Antisymmetric shielding and J tensors: symmetry counts and order of appearance

The shielding tensor σ of a nucleus and the indirect coupling tensor J of a pair of nuclei are real 3 × 3 matrices. The antisymmetric part of each is equivalent to an axial vector. Symmetry fixes how many components that vector can have. The order at which it enters the spectrum depends on its direction relative to the magnetic field and on the separation of the levels it connects.

1. Premises and conventions

P1. The nuclei have spin 1/2. They sit at fixed positions in a framework (a molecule or a site in a solid) that has a fixed orientation in a static field of strength B₀ along the unit vector b. The laboratory axes x, y, z are right-handed, with z along b.

P2. Spin operators are dimensionless, and Hamiltonians are divided by h, so energies are frequencies. For two like nuclei with gyromagnetic ratio γ,

H = −ν₀ I₁·(1 − σ₁)·b − ν₀ I₂·(1 − σ₂)·b + I₁·T·I₂.   (1)

Here ν₀ = γB₀/2π carries the sign of γ, and a spectral frequency is the absolute value of an energy difference. The first index of σ belongs to the spin and the second to the field. The first index of T belongs to spin 1 and the second to spin 2. The total coupling is T = J + D, where

D = d(1 − 3eeᵀ)

is the direct dipolar tensor, e the unit vector between the nuclei and d the dipolar constant. D is symmetric and traceless, so the antisymmetric part of T is that of J.

P3. The tensors σ and J are independent of the field and are determined by the framework. A symmetry operation of the framework therefore leaves them unchanged, apart from relabelling any nuclei that it exchanges.

P4. All elements of σ are small compared with 1, and all elements of T are small compared with |ν₀|.

2. The antisymmetric part as an axial vector

Split the shielding into parts of rank 0, 2 and 1:

σ = σ_iso 1 + σˢ + σᵃ,

with σ_iso = (tr σ)/3, σˢ = (σ + σᵀ)/2 − σ_iso 1 and σᵃ = (σ − σᵀ)/2. These have 1, 5 and 3 independent components. Collect the last three in the vector

a = (σᵃ_yz, σᵃ_zx, σᵃ_xy).

Writing out the matrix product shows that, for any vector v,

σᵃ·v = v × a.   (2)

In the same way define j = (Jᵃ_yz, Jᵃ_zx, Jᵃ_xy). By (2) and the cyclic property of the triple product,

I₁·Jᵃ·I₂ = I₁·(I₂ × j) = j·(I₁ × I₂).   (3)

Now apply an orthogonal transformation R to the whole system. Spins and magnetic fields are axial vectors, so each is multiplied by det(R) R. Every term of (1) contains two such vectors, and the two determinants cancel. The energy is thus unchanged if σ becomes RσRᵀ and J becomes RJRᵀ. This rule does not mix the parts of different rank.

To find what it does to a, use the identity R(v × w) = det(R) (Rv) × (Rw):

RσᵃRᵀ·v = R[(Rᵀv) × a] = v × [det(R) Ra].

Comparison with (2) shows that a becomes W(R)a, where

W(R) = det(R) R.   (4)

The same holds for j. Both are axial vectors.

3. Counting the shielding components

The site group G consists of the symmetry operations of the framework that leave the nucleus in place. By P3, the vector a must satisfy W(R)a = a for every R in G.

For a finite group of |G| elements, form the average P = (1/|G|) Σ W(R). Since W(R)W(R′) = W(RR′), multiplying P by any W(R) merely reorders the sum, so W(R)P = P. Every vector Pv is therefore invariant, and P leaves every invariant vector unchanged. Hence P is the projector onto the allowed vectors, and its trace is their dimension:

N_a = (1/|G|) Σ det(R) tr R.   (5)

A rotation through θ contributes 1 + 2cos θ to the sum. A rotation through θ followed by reflection in the plane normal to its axis contributes 1 − 2cos θ. The identity thus gives 3, the inversion 3, a mirror −1, a twofold rotation −1 and an S4 operation 1. For example:

Ci:  N_a = (3 + 3)/2 = 3
Cs:  N_a = (3 − 1)/2 = 1
S4:  N_a = (3 + 1 − 1 + 1)/4 = 1
C2v: N_a = (3 − 1 − 1 − 1)/4 = 0

A geometric argument covers all groups at once, including the infinite ones. W(R) has determinant +1, so it is a proper rotation. If R is a rotation, W(R) = R. If R is a rotation-reflection through θ, then W(R) is the rotation through θ + π about the same axis. In particular, the inversion acts as the identity, and a mirror acts as a twofold rotation about its normal. A rotation other than the identity fixes the vectors along its axis and no others. Three cases follow.

• Every W(R) is the identity. This holds for C1 and Ci, and all three components of a are allowed.

• The W(R) other than the identity share one axis. This holds for Cs and for Cn, Cnh and S2n with n ≥ 2. One component is allowed, along that axis.

• The W(R) include rotations about two different axes. This holds for Cnv, Dn, Dnh and Dnd with n ≥ 2, and for C∞v, D∞h and the cubic and icosahedral groups. Then a = 0.

The same rotations count the symmetric components, because RσRᵀ = WσWᵀ. Take an axis of rotation as Z in a frame X, Y, Z fixed in the framework. A rotation through θ leaves σ_iso and σˢ_ZZ unchanged. It turns the pair (σˢ_XZ, σˢ_YZ) through θ and the pair ((σˢ_XX − σˢ_YY)/2, σˢ_XY) through 2θ.

A twofold axis therefore removes the first pair, and a second twofold axis along X removes σˢ_XY as well. An axis of order three or more removes both pairs and makes the symmetric part axial. Two different axes of that kind make it isotropic. With N_s the number of symmetric components, σ_iso included, the counts are:

Site group                                 N_a   N_s   Total
C1, Ci                                      3     6     9
Cs, C2, C2h                                 1     4     5
Cn, Cnh (n ≥ 3); S2n (n ≥ 2)                1     2     3
C2v, D2, D2h                                0     3     3
Cnv, Dn, Dnh (n ≥ 3); Dnd (n ≥ 2)           0     2     2
C∞v, D∞h                                    0     2     2
Cubic and icosahedral                       0     1     1

4. Counting the coupling components

For a pair of nuclei, G consists of the operations that map the pair onto itself. An operation that leaves both nuclei in place requires W(R)j = j, as before. An operation that exchanges them also exchanges I₁ and I₂, which reverses the sign of I₁ × I₂ in (3). It therefore requires W(R)j = −j.

Set η(R) = +1 for the first kind of operation and −1 for the second. Since η(RR′) = η(R)η(R′), the projector argument applies to the matrices ηW and gives

N_j = (1/|G|) Σ η(R) det(R) tr R.   (6)

Single symmetry elements impose the following conditions, and several elements impose all of theirs together.

• An inversion centre between the nuclei requires j = −j, so j = 0.
• A mirror containing both nuclei puts j along its normal (one component).
• A rotation axis through both nuclei puts j along that axis (one component).
• A mirror that exchanges the nuclei puts j in the mirror plane (two components).
• A twofold axis that exchanges the nuclei puts j perpendicular to that axis (two components).

5. The Larmor frequency of a single spin

For one uncoupled spin, (1) reduces to H = −ν₀ I·u, with

u = (1 − σ)·b = (−σ_xz, −σ_yz, 1 − σ_zz).

The component of a spin 1/2 along any direction has eigenvalues ±1/2. The levels are thus ∓ν₀|u|/2, and the signed Larmor frequency is

ν = ν₀|u| = ν₀ √[(1 − σ_zz)² + σ_xz² + σ_yz²].   (7)

Put w = 1 − σ_zz, which is positive by P4, and p² = σ_xz² + σ_yz². From |u|² − w² = p² it follows that

|u| = w + p²/(|u| + w).

The denominator equals 2 plus terms of first order in σ. Replacing it by 2 therefore changes |u| at third order. For the angular frequency ω = 2πν this gives

ω = γB₀ [1 − σ_zz + (σ_xz² + σ_yz²)/2 + O(σ³)].   (8)

An antisymmetric matrix has zeros on its diagonal in every frame. So σ_zz contains no part of a, and the rank-1 part is absent from the frequency at first order for every orientation. It enters through the off-diagonal elements

σ_xz = σˢ_xz − a_y,   σ_yz = σˢ_yz + a_x.

These tilt the quantisation axis away from the field by an angle whose tangent is p/w. The tilt is of first order in σ, whereas the resulting change in the length of u is of second order.

Insert the two elements in (8) and subtract the value for a = 0. The second-order shift due to a is

δν_a = ν₀ [a_x σˢ_yz − a_y σˢ_xz + (a_x² + a_y²)/2].

Since b × a = (−a_y, a_x, 0), this can be written without reference to axes:

δν_a = ν₀ [(σˢ·b)·(b × a) + |b × a|²/2].   (9)

The first term is linear in a and needs a rank-2 part to multiply. The second is quadratic in a. Both vanish when the field is parallel to a.

For a set of static frameworks with uniformly distributed orientations, the mean of bbᵀ is 1/3 times the unit matrix. The first term of (9) then averages to ν₀ tr(σˢσᵃ)/3. This is zero, because the trace of a symmetric matrix times an antisymmetric one vanishes. The mean of |b × a|² is 2|a|²/3, so the mean of δν_a is ν₀|a|²/3.

Equation (7) has one further consequence. The squared length of u is b·M·b, with M = (1 − σ)ᵀ(1 − σ). By P4 the matrix 1 − σ is invertible, so M is symmetric and positive definite and has a symmetric square root. The symmetric tensor σ_eff = 1 − √M gives the same |u| as σ for every b. The Larmor frequencies of an uncoupled spin, taken at all orientations, therefore do not suffice to determine a.

6. A site of symmetry Cs

Take Z along the mirror normal, and X and Y along the principal axes of σˢ in the mirror plane. By section 3 the vector a lies along Z. With a now denoting its Z component,

σ = [ σ_X    a     0  ]
    [ −a    σ_Y    0  ]
    [  0     0    σ_Z ].

The five components counted in the table are σ_X, σ_Y, σ_Z, a and the angle that fixes X within the plane. This form applies to any nucleus in the plane of a Cs molecule, such as the carbonyl ¹³C of formic acid taken as planar, and to any site of the same symmetry in a solid.

For a field along Z, the vector u is (0, 0, 1 − σ_Z) in these axes, and a drops out of (7) at every order.

For a field in the mirror plane, write b = (cos φ, sin φ, 0) and let t = (−sin φ, cos φ, 0) be the perpendicular direction in that plane. Then

σ·b = (σ_X cos φ + a sin φ, −a cos φ + σ_Y sin φ, 0).

Its components along b and t are

b·σ·b = σ_X cos²φ + σ_Y sin²φ,
t·σ·b = q − a,   with q = (σ_Y − σ_X) sin(2φ)/2.

So p² = (q − a)², and subtracting the value at a = 0 from (8) gives

δν_a = ν₀ (a²/2 − aq).   (10)

The orientations φ and −φ have the same first-order frequency and opposite q. At second order, the frequency at −φ exceeds that at φ by 2ν₀aq, with q evaluated at φ.

7. Antisymmetric J for two like spins

By P4 the largest term of (1) is −ν₀F_z, where F_z = I₁z + I₂z. Its eigenstates are |αα⟩, |αβ⟩, |βα⟩ and |ββ⟩, with α and β denoting the projections +1/2 and −1/2 and spin 1 written first. The two middle states are degenerate. First-order degenerate perturbation theory keeps the matrix elements between states of equal F_z. These make up the secular part of H, which is the part that commutes with F_z.

Introduce I₊ = I_x + iI_y and I₋ = I_x − iI_y for each spin. Multiplying out gives

I₁x I₂x + I₁y I₂y = (I₁₊I₂₋ + I₁₋I₂₊)/2,
I₁x I₂y − I₁y I₂x = i(I₁₊I₂₋ − I₁₋I₂₊)/2.

Both operators raise one spin and lower the other, so both conserve F_z, as does I₁z I₂z. By (3), the second operator has the coefficient j_z = Jᵃ_xy. The component of j along the field is thus secular.

The components j_x and j_y multiply products of one transverse and one longitudinal operator, which change F_z by ±1. The same is true of the symmetric xz and yz elements of T, and the transverse shielding terms also change F_z by ±1. The remaining combinations, I₁x I₂x − I₁y I₂y and I₁x I₂y + I₁y I₂x, change it by ±2. Dropping all of these leaves

H_sec = −ν₁I₁z − ν₂I₂z + T_zz I₁z I₂z + T_⊥(I₁x I₂x + I₁y I₂y) + j_z(I₁x I₂y − I₁y I₂x),   (11)

where ν_k = ν₀(1 − σ_k,zz) for k = 1, 2 and T_⊥ = (T_xx + T_yy)/2. The dropped terms connect levels separated by about |ν₀| or 2|ν₀|. In second-order perturbation theory they shift a level by their squared matrix elements divided by these separations.

Define ν_m = (ν₁ + ν₂)/2 and Δ = ν₁ − ν₂. The two outer states are eigenstates of (11), with energies

E_αα = −ν_m + T_zz/4,   E_ββ = ν_m + T_zz/4.

In the basis |αβ⟩, |βα⟩ the rest of (11) is the matrix

[ −T_zz/4 − Δ/2      (T_⊥ + i j_z)/2 ]
[ (T_⊥ − i j_z)/2    −T_zz/4 + Δ/2   ].

With the Pauli matrices τ, it equals −T_zz/4 + (T_⊥τ_x − j_z τ_y − Δτ_z)/2. The Pauli matrices anticommute and square to 1, so the bracket squares to C², where

C = √(Δ² + T_⊥² + j_z²).   (12)

The eigenvalues are E_± = −T_zz/4 ± C/2. The symmetric and antisymmetric couplings add in quadrature because they are the real and imaginary parts of one matrix element. If the symmetric part of T is isotropic, then T_⊥ = T_zz = J_iso and

C = √(Δ² + J_iso² + (Jᵃ_xy)²).

Otherwise T_⊥ also contains the dipolar coupling and the rank-2 part of J, and the form (12) is needed.

For the intensities, assume a weak transverse radio-frequency field that acts equally on both spins, equal population differences across the four transitions, and C > 0. By the golden rule, each intensity is proportional to the squared matrix element of F₋ = I₁₋ + I₂₋ between the two levels.

Both F₋|αα⟩ and F₊|ββ⟩ equal |αβ⟩ + |βα⟩, which is the column (1, 1) in the basis above. The projectors onto the two mixed states are

[1 ± (T_⊥τ_x − j_z τ_y − Δτ_z)/C]/2.

Between two copies of the column (1, 1), the unit matrix and τ_x each give 2, while τ_y and τ_z give 0. Both transitions involving the level E_± therefore have intensity 1 ± T_⊥/C. The differences E_± − E_αα and E_ββ − E_± give the four lines of the AB spectrum:

ν_m ± (C − T_zz)/2,   each with intensity 1 + T_⊥/C,
ν_m ± (C + T_zz)/2,   each with intensity 1 − T_⊥/C.   (13)

8. Consequences for the order of appearance

Let C₀ = √(Δ² + T_⊥²) be the splitting for j_z = 0. Since C² − C₀² = j_z²,

C − C₀ = j_z²/(C + C₀),   (14)

which tends to j_z²/(2C₀) for |j_z| ≪ C₀. The effect is then quadratic in j_z, with the splitting inside the degenerate pair of states as its denominator. In (9), by contrast, the quadratic term is (ν₀|b × a|)²/(2ν₀), with the Larmor frequency as its denominator. If Δ = T_⊥ = 0, then C = |j_z| and the line positions are of first order in |j_z|.

The spectrum (13) depends on Δ and j_z through the sum Δ² + j_z² alone. At one field, j_z therefore acts like an additional shift difference, and its sign does not appear. By P3, Δ is proportional to B₀ while j_z is constant. A plot of the sum against B₀² is thus a straight line with intercept j_z².

For unlike spins, whose Larmor frequencies differ by much more than any element of T, the states |αβ⟩ and |βα⟩ are not degenerate. First-order perturbation theory then keeps the diagonal elements in the product basis. The operator (3) has none, so j is absent at first order.

If the fixed orientation of P1 is replaced by isotropic tumbling fast enough for H to be replaced by its orientational mean, each tensor reduces to its rank-0 part. The mean of j_z = j·b is zero, T_⊥ and T_zz both become J_iso, and C = √(Δ² + J_iso²), with Δ formed from the isotropic shieldings.

9. Numerical illustration: a silicon pair with one mirror plane

Take a model Si–Si bond at a silicon/oxide interface, with two inequivalent ²⁹Si nuclei that obey P1 to P4. Assume that the sole symmetry element is a mirror containing both nuclei. Each site then has symmetry Cs, and by sections 3 and 4 both a and j lie along the mirror normal Z. The field is set so that |ν₀| = 100 MHz. All tensor elements below are assumed parameters, and the results are those of the model.

Shielding. For nucleus 1 assume σ_X = 300 ppm, σ_Y = 400 ppm, σ_Z = 350 ppm and a = 20 ppm. First let its partner carry no spin, and put the field in the mirror plane. As φ goes from 0 to π/2, the first-order frequency changes by 10 kHz, independently of a.

At φ = π/4, q = 50 ppm, and (10) gives a change in |ν| due to a of −0.0800 Hz. At φ = −π/4 the change is 0.120 Hz. These two orientations have the same first-order frequency and differ at second order by 0.200 Hz.

Coupling. Now let both nuclei carry spin and turn the field along Z. The antisymmetric shielding drops out, and j_z is the whole of j. Assume J_iso = 80 Hz, no rank-2 part of J, j_z = 20 Hz and d = 400 Hz. Assume also that σ_Z of nucleus 2 exceeds that of nucleus 1 by 2 ppm, so that |Δ| = 200 Hz.

The bond is perpendicular to the field, so D_zz = d and D_xx + D_yy = −d. Hence

T_zz = J_iso + d = 480 Hz,
T_⊥ = J_iso − d/2 = −120 Hz.

Equation (12) gives C = 234.09 Hz, against C₀ = 233.24 Hz without the antisymmetric coupling. By (13) the lines lie at these offsets from the centre:

±122.95 Hz, each with intensity 0.487,
±357.05 Hz, each with intensity 1.513.

Diagonalising the full Hamiltonian (1), with its non-secular terms, gives line positions that differ from these by 4.5 × 10⁻⁴ Hz.

By (14), the antisymmetric coupling moves each line by (C − C₀)/2 = 0.428 Hz. The antisymmetric shielding term has the size |ν₀|a = 2000 Hz, which is larger than j_z. Yet its shifts at φ = ±π/4 are both smaller in magnitude than the shift due to j_z. The shielding term connects levels separated by the Larmor frequency, whereas j_z connects levels separated by C₀.

The size of the antisymmetric term, j_z or |ν₀|a, is varied in the figure, which shows the resulting line shifts at fixed C₀ = 233.24 Hz, |ν₀| = 100 MHz and |q| = 50 ppm. The coupling shift (C − C₀)/2 follows j_z²/(4C₀) for j_z ≪ C₀ and, once j_z exceeds C₀, approaches the first-order shift j_z/2 that holds for C₀ = 0. The shielding shift (10) at φ = −π/4 lies far below the shift from a coupling of equal size over the whole range shown.

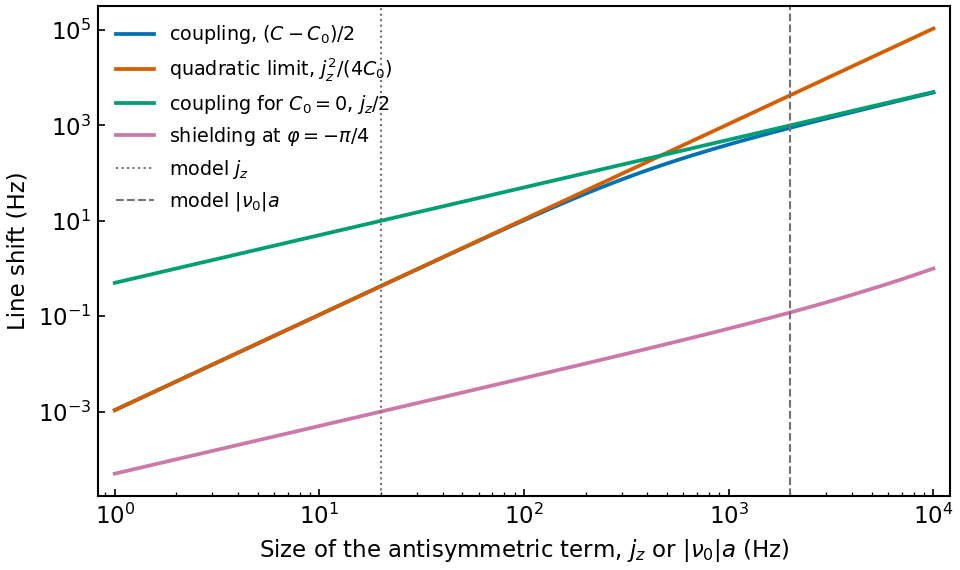

